THE (1 − cos θ) WEIGHTING OF THE TRANSPORT TIME

Result. In an isotropic two-dimensional band with elastic scattering that depends on energy and on the angle θ between k and k', a deviation f₁ = a(E) cos φ from equilibrium relaxes as

C[f₁] = −f₁/τ_m, with 1/τ_m = Σ_k' S(k,k') (1 − cos θ).

The lifetime of the state k has no angular weight: 1/τ_q = Σ_k' S(k,k').

1. PREMISES AND CONVENTIONS

• Electrons have charge −e, with e > 0. They move in a plane of area A with periodic boundary conditions.
• The band is isotropic: E depends on k = |k| alone and rises with k. The velocity v = (1/ħ) dE/dk then points along k, and each energy has one circle of states.
• φ is the angle of k from the x axis, φ' that of k', and θ = φ' − φ.
• S(k,k') is the rate from a filled state k to an empty state k'. Spin and valley do not change, so Σ_k' runs over one spin and one valley.
• Scattering is elastic and depends on direction through θ alone:

S(k,k') = (1/A) W(E,θ) δ(E' − E), W(E,−θ) = W(E,θ). (1)

• W is positive and its integral over θ is finite, unless a limit is named.

Exchanging k and k' turns θ into −θ and leaves E' = E. Hence S(k,k') = S(k',k).

Sum over final states. Periodic boundary conditions give A/(4π²) states per unit area of k space. Per unit area of the layer, πk²/(4π²) = k²/(4π) states lie below k. Differentiation with respect to energy gives the density of states for one spin and one valley:

D₁(E) = (k/2π) / (dE/dk). (2)

States on a circle are spread evenly in angle. For any function X(θ),

Σ_k' S(k,k') X(θ) = (D₁/2π) ∫ W(E,θ) X(θ) dθ, θ from −π to π. (3)

2. THE COLLISION TERM IS LINEAR

Write f = f(k) and f' = f(k'). Scattering in minus scattering out is

C[f](k) = Σ_k' [ S(k',k) f'(1 − f) − S(k,k') f(1 − f') ].

With S(k',k) = S(k,k') the bracket becomes S(k,k') times

f'(1 − f) − f(1 − f') = f' − f.

The products ff' cancel, so that

C[f](k) = Σ_k' S(k,k') (f' − f). (4)

Two consequences:

• No expansion in a small deviation was needed to make C linear.
• Any function of energy alone gives C = 0, since f' = f on the circle. The equilibrium function f₀(E) drops out, and C[f₀ + f₁] = C[f₁].

3. THE STATE LIFETIME

Split (4) into its two parts:

C[f](k) = −f(k) Σ_k' S(k,k') + Σ_k' S(k,k') f(k').

Let one state k deviate from f₀ by δ, while all other states on its circle have the value f₀(E). Then f' − f = −δ for each of them, and at that instant

df/dt = −δ/τ_q, 1/τ_q = Σ_k' S(k,k') = (D₁/2π) ∫ W dθ. (5)

Every scattering event counts fully here, whatever its angle.

4. THE DEVIATION THAT A FIELD PRODUCES

Apply a uniform, steady field F along x. The force is −eF, and the Boltzmann equation to first order in F reads

−(eF/ħ) ∂f₀/∂k_x = C[f₁].

Since f₀ depends on energy, ∂f₀/∂k_x = ħ v cos φ (df₀/dE). Therefore

−eF v cos φ (df₀/dE) = C[f₁]. (6)

At fixed energy the left side is a constant times cos φ. This suggests the trial form

f₁ = a(E) cos φ. (7)

5. WHERE 1 − cos θ COMES FROM

Insert (7) in (4). Energy conservation makes a(E') = a(E), so

C[f₁] = a(E) Σ_k' S(k,k') (cos φ' − cos φ).

With φ' = φ + θ,

cos φ' = cos φ cos θ − sin φ sin θ.

The term with sin θ is odd in θ while W is even, so (3) makes its sum zero. What remains is

C[f₁] = a(E) cos φ Σ_k' S(k,k') (cos θ − 1) = −f₁/τ_m, (8)

1/τ_m = Σ_k' S(k,k') (1 − cos θ) = (D₁/2π) ∫ W (1 − cos θ) dθ. (9)

The 1 comes from scattering out. The cos θ comes from scattering in: the states that feed k have their own deviation, whose part along cos φ is reduced by cos θ.

Equations (6) and (8) give

f₁ = eF τ_m v cos φ (df₀/dE). (10)

Is this the full solution? Repeat the step for cos nφ or sin nφ, with n a whole number. The odd part again drops out, and each harmonic is multiplied by −λ_n, where

λ_n = Σ_k' S(k,k') (1 − cos nθ). (11)

For n ≥ 1 the factor 1 − cos nθ is nonnegative and vanishes at isolated angles. As W is positive, λ_n > 0. The drive in (6) has no harmonic other than cos φ, so every other harmonic with n ≥ 1 must vanish. The case n = 0 has λ₀ = 0; this part is set to zero by the condition that the field leaves the number of electrons at each energy unchanged.

Equation (11) also fixes the meaning of τ_m: it is the relaxation time of the first harmonic. A deviation proportional to cos 2φ has the weight 1 − cos 2θ.

6. MOMENTUM BALANCE AS A CHECK

Let f be any distribution on one energy circle, with arbitrary harmonics. Multiply (4) by ħk_x and sum over k. Exchange the names k and k' in the term with f', using the symmetry of S:

Σ_k ħk_x C[f] = Σ_k f(k) Σ_k' S(k,k') ħ(k'_x − k_x).

By the step that led to (8), the inner sum is −ħk_x/τ_m. Hence

Σ_k ħk_x C[f] = −(1/τ_m) Σ_k ħk_x f(k).

Collisions reduce the total momentum on the circle at the rate 1/τ_m, for any f. An event through θ removes on average the fraction 1 − cos θ of the momentum along the initial direction.

7. HOW THE TWO TIMES ARE RELATED

Define the mean cosine of the deflection,

c = ∫ W cos θ dθ / ∫ W dθ.

Division of (9) by (5) gives

τ_q/τ_m = 1 − c. (12)

Since W is positive, −1 < c < 1, and the ratio lies between 0 and 2. Cases:

(a) W independent of θ. Then c = 0 and τ_m = τ_q.

(b) W falls as |θ| grows from 0 to π. Pair θ with π − θ:

∫ W cos θ dθ from 0 to π = ∫ [W(θ) − W(π − θ)] cos θ dθ from 0 to π/2.

The right side is positive. Hence c > 0 and τ_m > τ_q.

(c) W proportional to 1 − cos θ. Although W vanishes at θ = 0, the integrals exist and give τ_q/τ_m = 3/2. Backward scattering makes τ_m the shorter time.

Successive events. Equation (4) is also the rate equation of a single particle that leaves its state at the rate 1/τ_q and turns by an independent random angle each time. The mean of sin θ is zero, so after N events the mean cosine of the total angle is c^N. The particle spends a mean time τ_q in each state. Its mean displacement along the initial direction, summed over all later times, is

v τ_q (1 + c + c² + …) = v τ_q/(1 − c) = v τ_m.

Thus τ_m measures how long the direction is remembered, and τ_q how long one state is kept.

8. FROM τ_m TO MOBILITY

Take a parabolic band, E = ħ²k²/(2m). Then v = ħk/m and D₁ = m/(2πħ²). Let g be the number of spin and valley copies, with equal f₁ in each. The current per unit width is

j = −e (g/4π²) ∫ v cos φ f₁ d²k.

Insert (10). The angular integral of cos²φ is π, and k dk = m dE/ħ²:

j = e²F (g/4π) ∫ v² τ_m (−df₀/dE) (m/ħ²) dE.

In the limit of zero temperature, −df₀/dE becomes δ(E − E_F). With v² = ħ²k_F²/m² and the sheet density n = g k_F²/(4π),

j = (n e² τ_m/m) F, μ = e τ_m(E_F)/m. (13)

The mobility μ contains τ_m, since the current is carried by the first harmonic.

9. CHARGES IN THE OXIDE OF A Si INVERSION LAYER

Model. The electrons form a sheet of zero thickness at a plane Si/oxide interface, with one occupied subband and a parabolic band. Silicon and oxide each fill a half-space, with dielectric constants κ_Si and κ_ox. Point charges +e sit in the oxide at distance d from the interface. Their positions are independent and uniform in the plane, with density n_i per area. They scatter in first order (golden rule), within one valley.

Potential of one charge. Take the interface at z = 0, silicon at z > 0 and the charge at z = −d. For in-plane wave number q the potential is

oxide: P exp(−q|z + d|) + B exp(qz), P = e/(2ε₀κ_ox q),
silicon: G exp(−qz).

Let p = P exp(−qd). Continuity of the potential and of the normal displacement at z = 0 gives

p + B = G,
κ_ox (B − p) = −κ_Si G.

Elimination of B yields G = 2κ_ox p/(κ_ox + κ_Si). With κ = (κ_Si + κ_ox)/2, the potential energy of an electron in the sheet is

U_ext(q) = −e² exp(−qd)/(2ε₀κq).

Screening. The sheet responds linearly and locally at zero temperature: δn = −D U, with D = g m/(2πħ²). Its charge lies at d = 0 and adds the energy e² δn/(2ε₀κq). Therefore

U = U_ext − (q_s/q) U, q_s = e²D/(2ε₀κ),
U(q) = −e² exp(−qd) / [2ε₀κ(q + q_s)]. (14)

Many charges. Between plane waves the matrix element is (1/A) U(q) Σ_j exp(−iq·R_j), with q = k' − k. In the average of its squared modulus the cross terms vanish for q ≠ 0, because the positions are independent and uniform. The n_i A diagonal terms remain:

⟨|M|²⟩ = n_i |U(q)|²/A.

The golden rule S = (2π/ħ) ⟨|M|²⟩ δ(E' − E) has the form (1), with

W = (2π/ħ) n_i |U(q)|², q = 2k sin(|θ|/2).

The last relation follows from k' = k. Since |U| falls as q grows, case (b) of section 7 applies: τ_m > τ_q.

Why the weight matters. Set d = 0 and q_s = 0, so that |U|² is proportional to 1/q². The integrand of 1/τ_q is then 1/(4k² sin²(θ/2)), and its integral diverges at θ = 0. With the weight 1 − cos θ = 2 sin²(θ/2) the integrand becomes the constant 1/(2k²), and 1/τ_m is finite.

Working form at the Fermi level. Put s = sin(θ/2), α = 2k_F d and β = q_s/(2k_F). From (3), (5), (9) and (14),

1/τ_q = Γ J_q, 1/τ_m = Γ J_m,
Γ = [n_i m/(πħ³)] [e²/(4ε₀κk_F)]²,
J_q = ∫ exp(−2αs)/(s + β)² dθ, θ from 0 to π,
J_m = ∫ (1 − cos θ) exp(−2αs)/(s + β)² dθ, θ from 0 to π.

10. NUMERICAL ILLUSTRATION

Given: sheet density n = 2 × 10¹² cm⁻².

From compiled data: κ_Si = 11.7 (300 K, Ioffe Institute), taken over into the zero-temperature model.

Assumed for the model: m = 0.19 mₑ, 2 equivalent valleys, κ_ox = 3.9, n_i = 10¹² cm⁻² and d = 3 nm.

Step 1. Two spins and 2 valleys give g = 4.00. The mean dielectric constant is κ = 7.80.

Step 2. k_F = √(4πn/g) = 0.251 nm⁻¹, and E_F = ħ²k_F²/(2m) = 12.6 meV.

Step 3. q_s = 1.84 nm⁻¹, hence α = 1.50 and β = 3.67.

Step 4. Numerical integration gives J_q = 0.0457 and J_m = 0.0152.

Step 5. With Γ = 64.6 ps⁻¹ the times are

τ_q = 0.339 ps,
τ_m = 1.02 ps.

Their ratio is τ_m/τ_q = 3.01, and the mean cosine of the deflection is c = 0.668.

Step 6. By (13) the mobility set by these charges is

μ = eτ_m/m = 9430 cm²/(V s).

Putting τ_q in place of τ_m would give 3140 cm²/(V s), too small by the factor τ_m/τ_q. Both times and the mobility belong to the model with the assumed parameters above.

How does the distance of the charges from the interface affect the two times? The plot shows τ_m and τ_q against d, with n = 2 × 10¹² cm⁻², n_i = 10¹² cm⁻² and all other parameters held at the values above. The times lie close together at d = 0, and both lengthen as the charges move away, but τ_m grows much faster than τ_q.

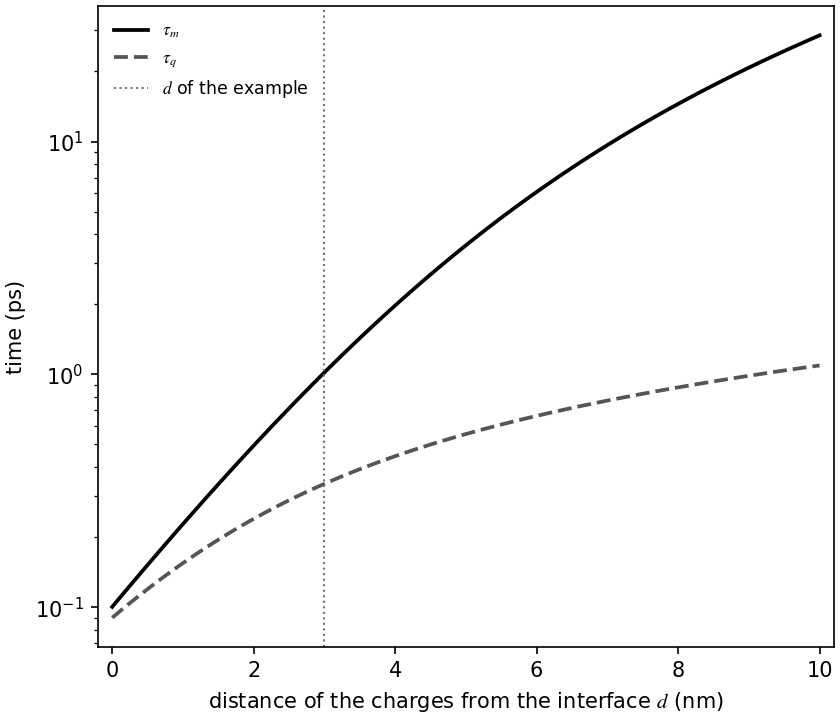

